## Appendix: Hydrogen content of amorphous hydrogenated silicon from resonant nitrogen-15 yields

### Data

Four layers of amorphous hydrogenated silicon are bombarded with the same number $N$ of $^{15}$N ions. Gamma rays from the resonant reaction $^1$H($^{15}$N,αγ)$^{12}$C are counted. The readings below are made up for this exercise, and the counts are rounded to the nearest 100. The ratio $r=n_\mathrm{H}/n_\mathrm{M}$ is the number of hydrogen atoms per silicon atom.

| Layer | Stated ratio $r$ | Counts $Y$ |
|---|---:|---:|
| 1, calibration | 0.20 | 38700 |
| 2, calibration | 1.00 | 174200 |
| 3, check | 0.60 | 109900 |
| X, unknown | to be found | 84500 |

Each stated ratio has an independent relative standard uncertainty $\rho=$ 1 %. The counts contain no background. The task is to infer the response parameters from layers 1 and 2, test them on layer 3, and find the ratio in layer X with its uncertainty.

### Yield of a narrow resonance

Let $x$ be the path length of an ion in the layer and $E$ its energy in the laboratory frame. The layer contains silicon (index M) and hydrogen, with uniform atomic densities $n_\mathrm{M}$ and $n_\mathrm{H}$. The stopping cross-sections per atom, $\varepsilon_\mathrm{M}$ and $\varepsilon_\mathrm{H}$, are taken as additive and constant across the resonance:

$$-\frac{dE}{dx}=n_\mathrm{M}\varepsilon_\mathrm{M}+n_\mathrm{H}\varepsilon_\mathrm{H}.$$

All ions at a given depth are assigned the same energy, and their loss by reaction is neglected. If $\eta$ is the number of counts per reaction, the expected yield is

$$Y=N\eta\int n_\mathrm{H}\,\sigma(E(x))\,dx
=\frac{N\eta\,n_\mathrm{H}}{n_\mathrm{M}\varepsilon_\mathrm{M}+n_\mathrm{H}\varepsilon_\mathrm{H}}\int\sigma(E)\,dE .$$

The resonance is narrow in the sense that its whole area lies within the energies traversed in the uniform layer. With $C=N\eta\int\sigma\,dE$,

$$Y=\frac{C\,n_\mathrm{H}}{n_\mathrm{M}\varepsilon_\mathrm{M}+n_\mathrm{H}\varepsilon_\mathrm{H}},
\qquad
\frac{n_\mathrm{H}}{n_\mathrm{M}}=\frac{\varepsilon_\mathrm{M}Y}{C-\varepsilon_\mathrm{H}Y}.$$

The second form follows on multiplying out the first and collecting the terms in $n_\mathrm{H}$. Hydrogen appears in the denominator because it also slows the ions. As $r\to\infty$, the yield therefore tends to the finite value $C/\varepsilon_\mathrm{H}$.

### What the yields determine

Divide numerator and denominator by $n_\mathrm{M}\varepsilon_\mathrm{M}$ and define

$$A=\frac{C}{\varepsilon_\mathrm{M}},\qquad \kappa=\frac{\varepsilon_\mathrm{H}}{\varepsilon_\mathrm{M}},\qquad
Y=\frac{Ar}{1+\kappa r}.$$

Multiplying $C$, $\varepsilon_\mathrm{M}$ and $\varepsilon_\mathrm{H}$ by a common factor leaves $Y$ unchanged. The yields thus determine $A$ and $\kappa$, but not the three original quantities separately. They also determine a ratio of densities, so $n_\mathrm{H}$ itself requires a separate value of $n_\mathrm{M}$.

With $u=1/r$, the model becomes a straight line in reciprocal variables:

$$\frac{A}{Y}=u+\kappa .$$

Applying it to layers 1 and 2 and subtracting gives

$$A=\frac{u_1-u_2}{1/Y_1-1/Y_2},\qquad
\kappa=\frac{u_1/Y_2-u_2/Y_1}{1/Y_1-1/Y_2}.$$

For any further layer, $r=Y/(A-\kappa Y)$.

### Propagation of errors

Let $\delta$ denote a small error, with terms of second order dropped. Since $\delta u=-u\,\delta\ln r$, differentiating the straight line gives

$$(u+\kappa)(\delta\ln A-\delta\ln Y)=\delta\kappa-u\,\delta\ln r .$$

For calibration layer $i=1,2$, collect the errors of the data in

$$e_i=(u_i+\kappa)\,\delta\ln Y_i-u_i\,\delta\ln r_i
=(u_i+\kappa)\,\delta\ln A-\delta\kappa .$$

These two equations have the solution

$$\delta\ln A=\frac{e_1-e_2}{u_1-u_2},\qquad
\delta\kappa=\frac{(u_2+\kappa)e_1-(u_1+\kappa)e_2}{u_1-u_2}.$$

For the unknown layer, the same differential relation reads

$$u\,\delta\ln r=(u+\kappa)\,\delta\ln Y-\left[(u+\kappa)\,\delta\ln A-\delta\kappa\right].$$

The bracket is linear in $u$ and equals $e_i$ at $u=u_i$. It is therefore the linear interpolation between $e_1$ and $e_2$:

$$u\,\delta\ln r=(u+\kappa)\,\delta\ln Y-(1-w)e_1-we_2,\qquad
w=\frac{u_1-u}{u_1-u_2}.$$

Two consequences follow to this order:

- A relative error common to all yields, such as one in $N$ or $\eta$, cancels.
- A relative error common to both calibration ratios passes unchanged into $r$, because $(1-w)u_1+wu_2=u$.

Counting errors are taken as Poisson distributed, with the observed count used as the estimate of the variance. Rounding to a step $q$ is taken as an independent, uniformly distributed error of variance $q^2/12$. The relative variance of a yield is then

$$v(Y)=\frac1Y+\frac{q^2}{12Y^2}.$$

Independent errors in the data give

$$s_i^2=\operatorname{var}e_i=(u_i+\kappa)^2v(Y_i)+u_i^2\rho^2,$$

$$\sigma_A=\frac{A\sqrt{s_1^2+s_2^2}}{|u_1-u_2|},\qquad
\sigma_\kappa=\frac{\sqrt{(u_2+\kappa)^2s_1^2+(u_1+\kappa)^2s_2^2}}{|u_1-u_2|},$$

$$\sigma_r=r^2\sqrt{(u+\kappa)^2v(Y)+(1-w)^2s_1^2+w^2s_2^2}.$$

The errors of $A$ and $\kappa$ are correlated, since both contain $e_1$ and $e_2$:

$$\operatorname{cov}(\ln A,\kappa)=\frac{(u_2+\kappa)s_1^2+(u_1+\kappa)s_2^2}{(u_1-u_2)^2}.$$

The formula for $\sigma_r$ includes this correlation because it is written in terms of the independent errors $e_1$ and $e_2$.

### Inferred parameters and check

Layers 1 and 2 give

- $A=$ 1.990 × 10⁵ counts, with standard uncertainty 2900 counts;
- $\kappa=$ 0.142, with standard uncertainty 0.021;
- a correlation coefficient of 0.87 between the errors of $\ln A$ and $\kappa$.

The inferred $\kappa$ exceeds zero by more than three standard uncertainties, so these data resolve the self-stopping term.

Layer 3 was not used in the calibration. Its yield gives $r=$ 0.5994, with standard uncertainty 0.0050, against the stated 0.60. The difference is smaller than its combined standard uncertainty of 0.0078, which includes the uncertainty of the stated ratio. The check layer is thus consistent with the two-parameter model.

### The unknown layer

The yield of layer X gives

$$r_\mathrm{X}=\frac{Y_\mathrm{X}}{A-\kappa Y_\mathrm{X}},$$

that is, $r_\mathrm{X}=$ 0.4519 with standard uncertainty 0.0041. The contributions to the relative uncertainty, which add in quadrature, are:

| Source | Contribution to $\sigma_r/r$ (%) |
|---|---:|
| Counts of layer X | 0.37 |
| Calibration layer 1 | 0.77 |
| Calibration layer 2 | 0.33 |

Layer 1 contributes most. Within its variance $s_1^2$, the term from the stated ratio exceeds the term from the counts. Longer counting alone would therefore leave the larger part of that contribution in place.

Scaling the yield in proportion to layer 1 would instead give $r_\mathrm{p}=r_1Y_\mathrm{X}/Y_1=$ 0.4367. The model relates this value to the inferred one by

$$\frac{r_\mathrm{p}}{r_\mathrm{X}}=\frac{1+\kappa r_1}{1+\kappa r_\mathrm{X}}.$$

Since $r_\mathrm{X}>r_1$ and $\kappa>0$, proportional scaling underestimates the hydrogen content. Here the deficit is larger than $3\sigma_r$.

The ratio $r$ is varied in the plot of the yield $Y$, with $A=$ 1.990 × 10⁵ counts and $\kappa=$ 0.142 held fixed in the model and the proportional line drawn through layer 1. Beyond layer 1 the model curve bends below the line, and the gap widens as $r$ grows. The horizontal line at the yield of layer X therefore meets the proportional line at a smaller $r$ than it meets the curve.

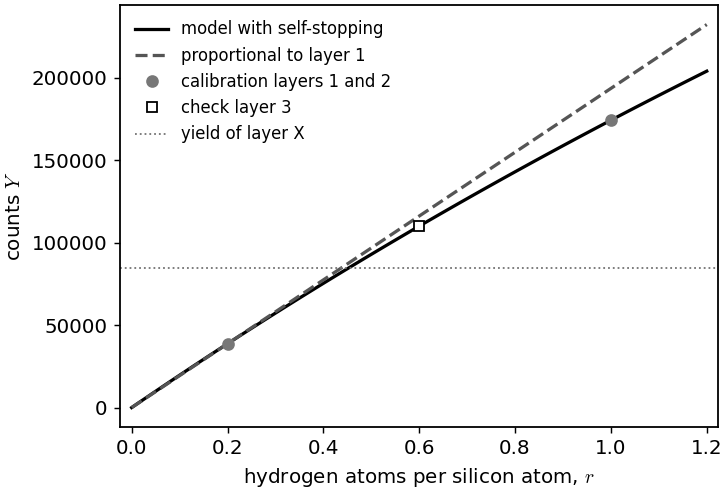

The atomic fraction of hydrogen is $f=r/(1+r)$, and differentiation gives $\sigma_f=\sigma_r/(1+r)^2$. Layer X therefore contains 31.13 at.% hydrogen, with a standard uncertainty of 0.20 at.%.